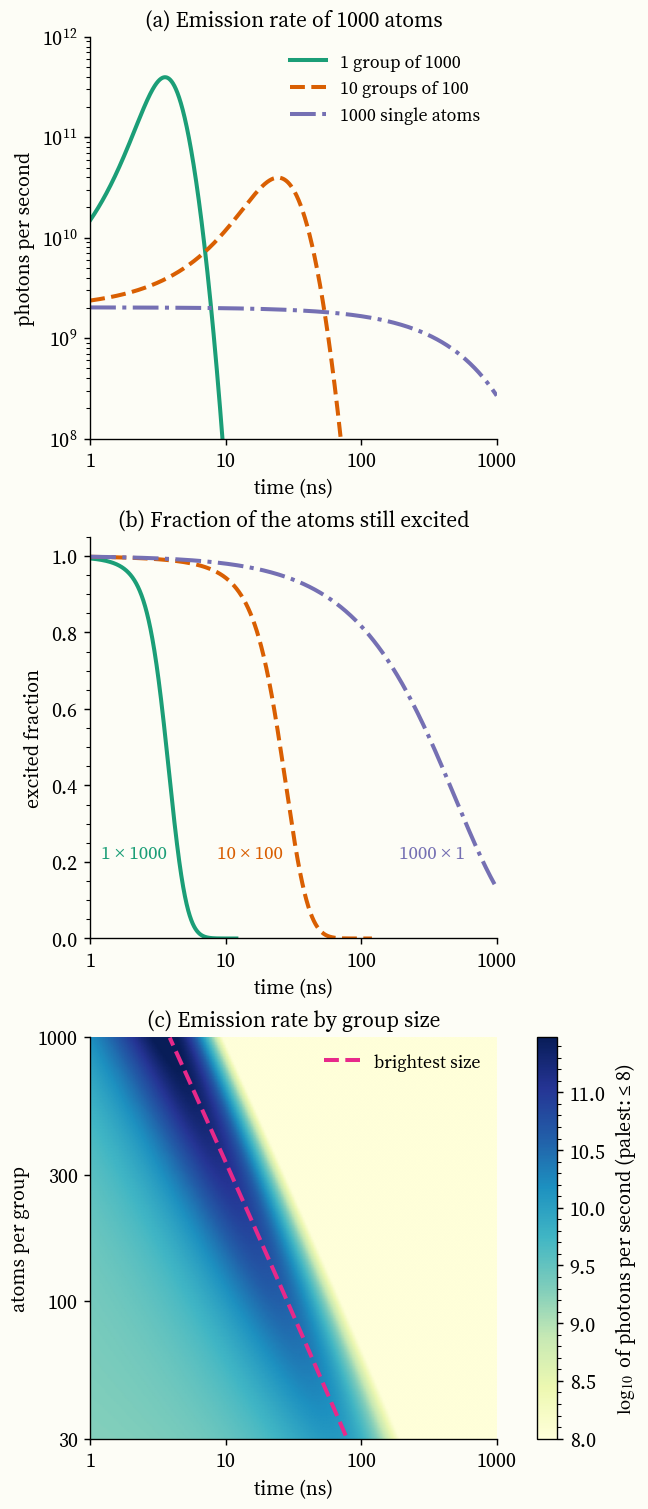

# Choosing a group size by its timing

All 1000 atoms start excited. Atoms within a group emit collectively; separate groups emit independently. The curves are averages over many runs of an ideal model with identical coupling, which a real dense cloud would not obey.

## Cut vertically to choose

In (a), pick a time and go straight up: the highest curve is the best of the three options. The lead changes hands twice, at the solid–dashed crossing and then at the dashed–dash-dotted one. Read off both times; they bound the window in which ten groups win.

Panel (b) shows why single atoms win late. At 100 ns, multiply their excited fraction by their starting rate, $2.0\times10^9$ photons per second. You recover their height in (a). The grouped atoms have almost nothing left to emit.

## Cut horizontally to time a burst

In (c), a row follows one group size through time; a column compares sizes at one moment. The magenta line marks the best size in each column it crosses; in earlier columns the best plotted size is 1000, in later ones 30. On the row for 100 atoms, the line lies slightly later than the dashed peak in (a). Burst height grows with group size, so when groups of 100 peak, slightly larger groups, already fading, still outshine them.